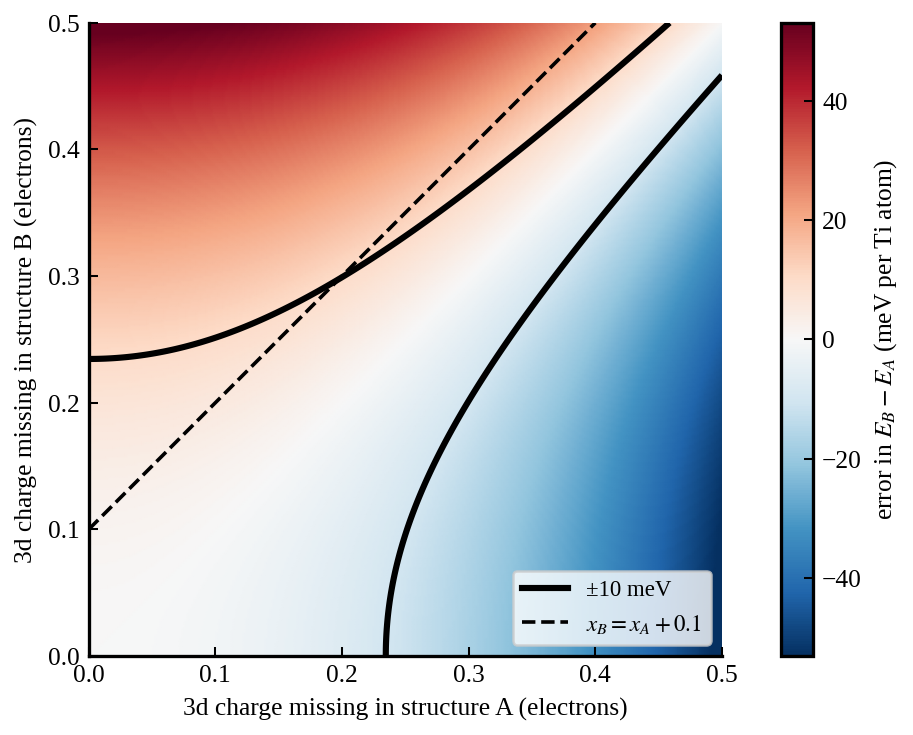

**Bottom left corner.** Both structures have the 3d charge of a neutral titanium atom, $3d^24s^2$. A four-electron pseudopotential freezes 3s and 3p in the shape they have here. The map estimates the resulting error from free-atom density-functional calculations, interpolated between losses of 0, 0.1, 0.2 and 1 electron, with 4s kept full.

**Left edge, start of the upper black line.** Suppose you must rank two structures to within 10 meV per Ti, and A sits at the reference. The height of this point is the 3d charge B may lose before you need the twelve-electron version, which lets 3s and 3p respond.

**Dashed line, where it meets the black one.** B has always lost 0.1 electron more than A. Left of the meeting point, four electrons suffice; right of it, choose twelve. The same difference costs more the further both structures are from the reference.

**Upper black line above 0.4.** B's allowance beyond A has shrunk to about 0.05 electron.

**Top right corner.** White means cancellation: each energy is still too high, by the amount the top left corner shows.

**Red region.** B comes out too high, so four electrons favour the structure that kept more 3d charge.

**Close to either black line.** Run both potentials: neighbours in a solid, or lost 4s charge, can move this border.